# Kissinger relation for thermal desorption and its diffusion-limited form

A film holding trapped hydrogen is heated at a constant rate, and the outgoing hydrogen flux passes through a peak. The peak temperature shifts with the heating rate, and this shift yields an activation energy. The derivation below starts with first-order release and then treats a film in which hydrogen diffuses out while being repeatedly trapped and released. The illustration is a model gate-metal film containing titanium carbide particles whose interfaces trap hydrogen.

## 1. Conventions and premises

Energies are per hydrogen atom, $k_B$ is the Boltzmann constant, and $T$ is the absolute temperature. The temperature is uniform across the film and follows the linear ramp

$$T(t)=T_0+\phi t,\qquad \phi>0 .$$

The hydrogen content is $n(t)$, and the desorption rate is $R=-dn/dt$. The peak temperature $T_p$ is the temperature at which $R$ has its desorption maximum. The start temperature $T_0$ lies below $T_p$.

For first-order release, the premise is

$$\frac{dn}{dt}=-r(T)\,n,\qquad r(T)=\nu\,e^{-E/k_BT},$$

with positive constants $\nu$ and $E$.

## 2. Peak condition for first-order release

Since $R=rn$, the product rule gives

$$\frac{dR}{dt}=\frac{dr}{dt}\,n+r\,\frac{dn}{dt}=n\left(\frac{dr}{dt}-r^2\right).$$

The chain rule supplies the derivative of the rate constant:

$$\frac{dr}{dt}=\phi\,\frac{dr}{dT}=\frac{E\phi}{k_BT^2}\,r .$$

Therefore

$$\frac{dR}{dt}=n\,r\left(\frac{E\phi}{k_BT^2}-r\right).$$

Both $n$ and $r$ are positive, so the bracket fixes the sign. Setting it to zero gives

$$\boxed{\frac{E\phi}{k_BT_p^2}=\nu\,e^{-E/k_BT_p}}$$

To see that this is a maximum, write the condition as $T_p^2\,\nu e^{-E/k_BT_p}=E\phi/k_B$. The left side increases with temperature from zero without bound, while the right side is constant. There is thus one solution. Below it the bracket is positive and $R$ rises; above it the bracket is negative and $R$ falls.

The initial content has dropped out. Under the first-order premise, changing the amount of hydrogen scales the height of the curve and leaves $T_p$ in place.

## 3. The Kissinger line

Divide the peak condition by $E/k_B$ and take the logarithm, using fixed units for the numerical values of $\phi$, $T_p$ and $\nu$:

$$\ln\frac{\phi}{T_p^2}=\ln\frac{\nu k_B}{E}-\frac{E}{k_BT_p}.$$

If runs differ in $\phi$ but share $\nu$ and $E$, the first term on the right is constant. Differentiation with respect to $1/T_p$ gives

$$\boxed{\frac{d\ln(\phi/T_p^2)}{d(1/T_p)}=-\frac{E}{k_B}}$$

The slope gives $E$, and the intercept then gives $\nu$.

The peak temperature also has a closed form. Define

$$x_p=\frac{E}{k_BT_p},\qquad A=\frac{\nu E}{k_B\phi}.$$

The peak condition becomes $x_p^2e^{x_p}=A$. Taking the positive square root and halving gives

$$\frac{x_p}{2}\,e^{x_p/2}=\frac{\sqrt A}{2}.$$

The Lambert function $W$ is defined by $W(u)e^{W(u)}=u$, with its real branch for positive $u$. Hence

$$x_p=2W\!\left(\frac{\sqrt A}{2}\right),\qquad T_p=\frac{E}{k_Bx_p}.$$

## 4. Local equilibrium between lattice and traps

Now let hydrogen occupy two kinds of site:

- Lattice sites have density $N_L$, occupied fraction $\theta_L$ and hydrogen concentration $C_L=N_L\theta_L$.
- Trap sites have density $N_T$, occupied fraction $\theta_T$ and hydrogen concentration $C_T=N_T\theta_T$.

Both site densities are uniform when averaged over volumes small compared with the film. Each site holds at most one hydrogen atom, and atoms on different sites do not interact. A trap lies below a lattice site by the binding energy $E_B>0$. The two kinds of site have equal vibrational free energies.

The mixing entropy of each set of sites gives the chemical potentials

$$\mu_L=\varepsilon_L+k_BT\ln\frac{\theta_L}{1-\theta_L},\qquad
\mu_T=\varepsilon_L-E_B+k_BT\ln\frac{\theta_T}{1-\theta_T}.$$

Oriani's premise is that exchange between traps and adjacent lattice sites is fast enough to keep $\mu_L=\mu_T$ at each depth. It follows that

$$\frac{\theta_T}{1-\theta_T}=\frac{\theta_L}{1-\theta_L}\,e^{E_B/k_BT}.$$

Take the dilute limit $\theta_T\ll1$. Since $E_B>0$ makes $\theta_L<\theta_T$, the lattice is dilute too. Both denominators tend to one, and

$$C_T=K(T)\,C_L,\qquad K(T)=\frac{N_T}{N_L}\,e^{E_B/k_BT}.$$

## 5. Effective diffusion during the ramp

Trapped atoms do not move through the film until they are released. Lattice hydrogen diffuses with

$$D_L=D_0e^{-E_L/k_BT},$$

where $E_L$ is the lattice migration energy. Conservation of the total concentration $C=C_L+C_T$ gives

$$\frac{\partial C}{\partial t}=D_L\frac{\partial^2C_L}{\partial z^2}.$$

Local equilibrium gives $C_L=C/(1+K)$. The factor $K$ changes with time through $T$, but it does not depend on $z$ because the temperature and site densities are uniform. It can therefore leave the spatial derivative:

$$\frac{\partial C}{\partial t}=D_{\rm eff}(T)\frac{\partial^2C}{\partial z^2},\qquad
D_{\rm eff}=\frac{D_L}{1+K}.$$

Since $C$ is the total concentration, no extra term from $dK/dt$ appears.

Under strong trapping, $K\gg1$, replace $1+K$ by $K$:

$$D_{\rm eff}=D_0\frac{N_L}{N_T}\,e^{-(E_L+E_B)/k_BT}.$$

The migration energy enters through the mobility of lattice hydrogen, and the binding energy enters through the small share of hydrogen that is on the lattice.

## 6. Diffusion-limited Kissinger relation

Consider a slab $0<z<L$ with both faces open. Hydrogen leaves each face without a surface barrier and does not return, so $C=0$ at $z=0$ and $z=L$. The functions $\sin(m\pi z/L)$, with $m=1,2,3,\ldots$, satisfy these conditions. Inserting

$$C(z,t)=\sum_m c_m(t)\sin\frac{m\pi z}{L}$$

into the diffusion equation gives

$$\frac{dc_m}{dt}=-m^2r(T)\,c_m,\qquad r(T)=\frac{\pi^2D_{\rm eff}(T)}{L^2}.$$

First let the initial profile be the fundamental mode, $m=1$. Its shape is preserved, so its integral over the slab obeys $dn/dt=-rn$. This is the premise of Section 2, now with

$$\boxed{E=E_L+E_B,\qquad \nu=\frac{\pi^2D_0N_L}{L^2N_T}}$$

The peak condition, the Kissinger line and the closed form for $T_p$ follow without further change.

A film of thickness $d$ on a substrate that blocks hydrogen is half of such a slab. A symmetric profile has zero slope at the slab's midplane, which is the condition at a blocking interface. The formulas therefore apply to the film with

$$L=2d .$$

## 7. A uniformly filled film

A film filled uniformly to concentration $C_0$ contains higher modes, so the effect of these modes on the peak has to be found. Projection of $C_0$ onto the sine functions gives

$$c_m(0)=\frac{2}{L}\int_0^L C_0\sin\frac{m\pi z}{L}\,dz=\frac{4C_0}{\pi m}\quad(m\ \text{odd}),$$

and zero for even $m$. Define the accumulated diffusion variable $s=\int_0^t r\,dt'$. Each mode then decays as $e^{-m^2s}$. Since the integral of an odd mode over the slab is $2L/(m\pi)$,

$$n=\frac{8C_0L}{\pi^2}\sum_{m\ \rm odd}\frac{e^{-m^2s}}{m^2},\qquad
R=\frac{8C_0L}{\pi^2}\,r\,G(s),\qquad
G(s)=\sum_{m\ \rm odd}e^{-m^2s}.$$

Differentiating $R$ and using $ds/dt=r$ gives

$$\frac{dR}{dt}=R\left(\frac{E\phi}{k_BT^2}-r\Lambda(s)\right),\qquad
\Lambda(s)=\frac{\sum_{m\ \rm odd}m^2e^{-m^2s}}{\sum_{m\ \rm odd}e^{-m^2s}}.$$

The sharp concentration step at an open face makes $G$ diverge as $s\to0$, so the flux starts with a falling transient. The desorption peak is the later local maximum, at which

$$\frac{E\phi}{k_BT_p^2}=\Lambda(s_p)\,\nu e^{-E/k_BT_p}.$$

Compared with the fundamental-mode result, $\nu$ is multiplied by $\Lambda(s_p)$. This factor exceeds one because it is a weighted mean of $m^2$ with weight on modes above $m=1$. The peak therefore lies at a lower temperature than for the fundamental mode.

To evaluate $s$, change variable from temperature to $y=E/(k_BT')$. With $x=E/(k_BT)$ and $x_0=E/(k_BT_0)$,

$$s=\frac1\phi\int_{T_0}^{T}\nu e^{-E/k_BT'}dT'
=A\int_x^{x_0}\frac{e^{-y}}{y^2}\,dy=A\,[H(x)-H(x_0)],$$

where integration by parts gives

$$H(x)=\frac{e^{-x}}{x}-\int_x^\infty\frac{e^{-y}}{y}\,dy .$$

These expressions determine $T_p$ for uniform filling. If $\Lambda(s_p)$ is the same in all runs, the slope is again $-E/k_B$. The illustration checks how closely this holds for two heating rates.

## 8. What thickness reveals

In the diffusion-limited form, $\nu$ varies as $1/L^2$, so

$$A=\frac{\pi^2D_0N_LE}{k_BN_T}\,\frac{1}{\phi L^2}.$$

For the fundamental mode, $T_p$ depends on heating rate and thickness through the product $\phi L^2$. Doubling the thickness has the same effect on $T_p$ as multiplying the heating rate by four.

The size of the shift follows from $\ln A=x_p+2\ln x_p$. Differentiation gives $d\ln A=(1+2/x_p)\,dx_p$. At fixed $E$, $d\ln T_p=-dx_p/x_p$, so

$$d\ln T_p=\frac{d\ln\phi+2\,d\ln L}{x_p+2}.$$

By contrast, a first-order release process with a thickness-independent $\nu$ has a thickness-independent $T_p$. A thickness series thus separates these two models even when their activation energies are equal.

## 9. Illustration: hydrogen at carbide interfaces in a gate-metal film

Take a model metal film of thickness $d=$ 100 nm on a substrate that blocks hydrogen. It contains spherical titanium carbide particles with an assumed volume fraction $f=$ 0.01 and an assumed radius $a=$ 2 nm. Their interfaces carry an assumed trap density $\sigma=$ 10¹⁴ cm⁻² per unit area.

The number of particles per volume is $f/(4\pi a^3/3)$, and each has $4\pi a^2\sigma$ traps. Hence

$$N_T=\frac{f}{4\pi a^3/3}\,4\pi a^2\sigma=\frac{3f\sigma}{a},$$

which gives $N_T=$ 1.50 × 10¹⁹ cm⁻³.

The remaining model parameters are also assumed:

- lattice-site density $N_L=$ 10²³ cm⁻³
- diffusion prefactor $D_0=$ 0.001 cm²/s
- migration energy $E_L=$ 0.3 eV
- binding energy $E_B=$ 0.9 eV

The traps are in the dilute limit, and the premises of Sections 4 to 6 apply. The slab-equivalent thickness is $L=2d=$ 200 nm. The diffusion-limited formulas give

$$E=E_L+E_B,\qquad \nu=\frac{\pi^2D_0N_L}{(2d)^2N_T},$$

with values $E=$ 1.20 eV and $\nu=$ 1.64 × 10¹¹ s⁻¹.

Two ramps start at 300 K. The closed form of Section 3 gives the fundamental-mode peaks. For uniform filling, the peak condition of Section 7 is solved with the modes $m=1,3,5$.

| Heating rate (K/s) | $T_p$, fundamental mode (K) | $T_p$, uniform filling (K) |
|---:|---:|---:|
| 0.1 | 451.92 | 451.85 |
| 1 | 485.94 | 485.86 |

The strong-trapping premise can be checked at the higher fundamental-mode peak temperature. There $K=$ 3.24 × 10⁵. Since $K$ decreases with temperature, it is larger at all lower temperatures of the ramp. Replacing $1+K$ by $K$ changes $r$ by a fraction of order $1/K=$ 3.1 × 10⁻⁶ at this peak.

Now treat the two uniform-filling peaks as readings. Their Kissinger slope gives

$$E_{\rm app}=-k_B\,\frac{\ln(\phi_1/T_{p1}^2)-\ln(\phi_2/T_{p2}^2)}{1/T_{p1}-1/T_{p2}},$$

which evaluates to 1.2001 eV. This agrees with the model input $E_L+E_B$ to within one part in a thousand. Subtracting $E_L$ returns a binding energy of 0.9001 eV.

The corresponding prefactor multiplier at the slower ramp is $\Lambda(s_p)=$ 1.0045. For this model, uniform filling therefore leaves the diffusion-limited Kissinger energy unchanged within the stated tolerance.

Finally, double the film thickness while keeping the slower ramp and all other parameters. The fundamental-mode peak moves from 451.9 K to 471.8 K. The activation energy is unchanged; the shift comes from the fourfold reduction of $\nu$.

The desorbed fraction per kelvin, $R/[\phi\,n(0)]$, is plotted against temperature for the fundamental mode, with $E=$ 1.20 eV, the start temperature of 300 K and all other model parameters except $d$ and $\phi$ held fixed. Relative to the 100 nm film heated at 0.1 K/s, both doubling the thickness and raising the heating rate to 1 K/s move the peak to higher temperature. The tenfold faster ramp gives the larger shift.

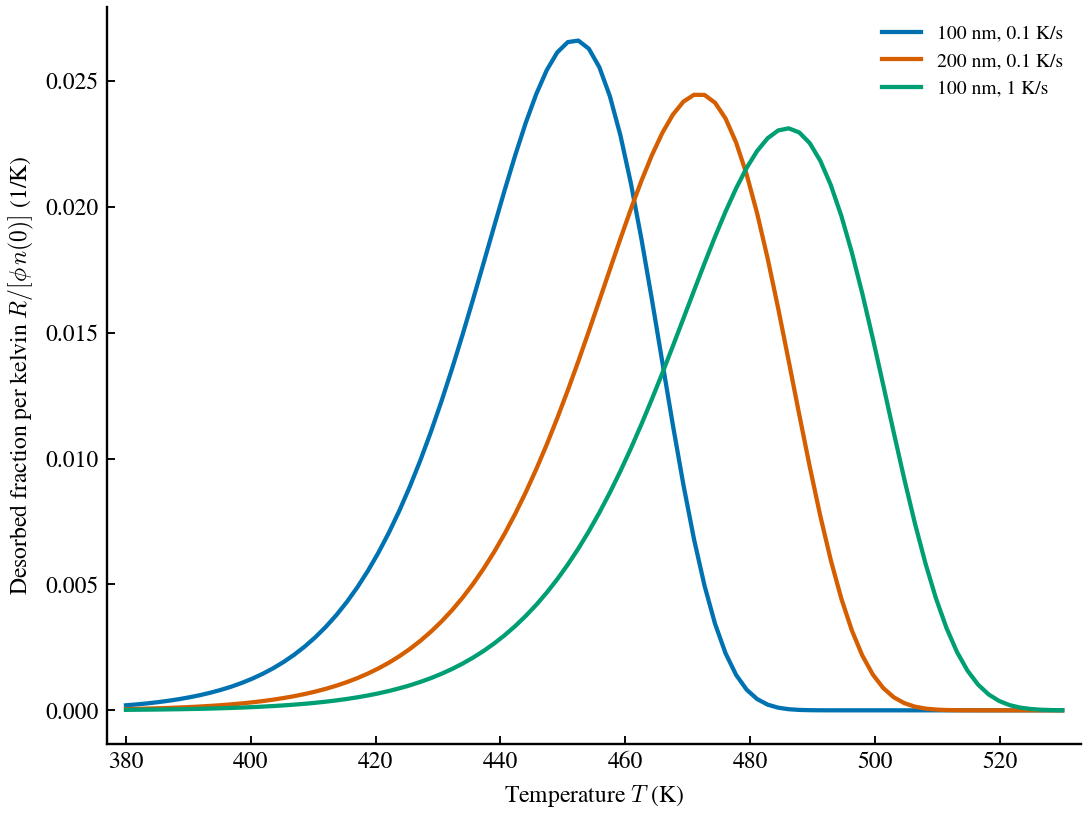

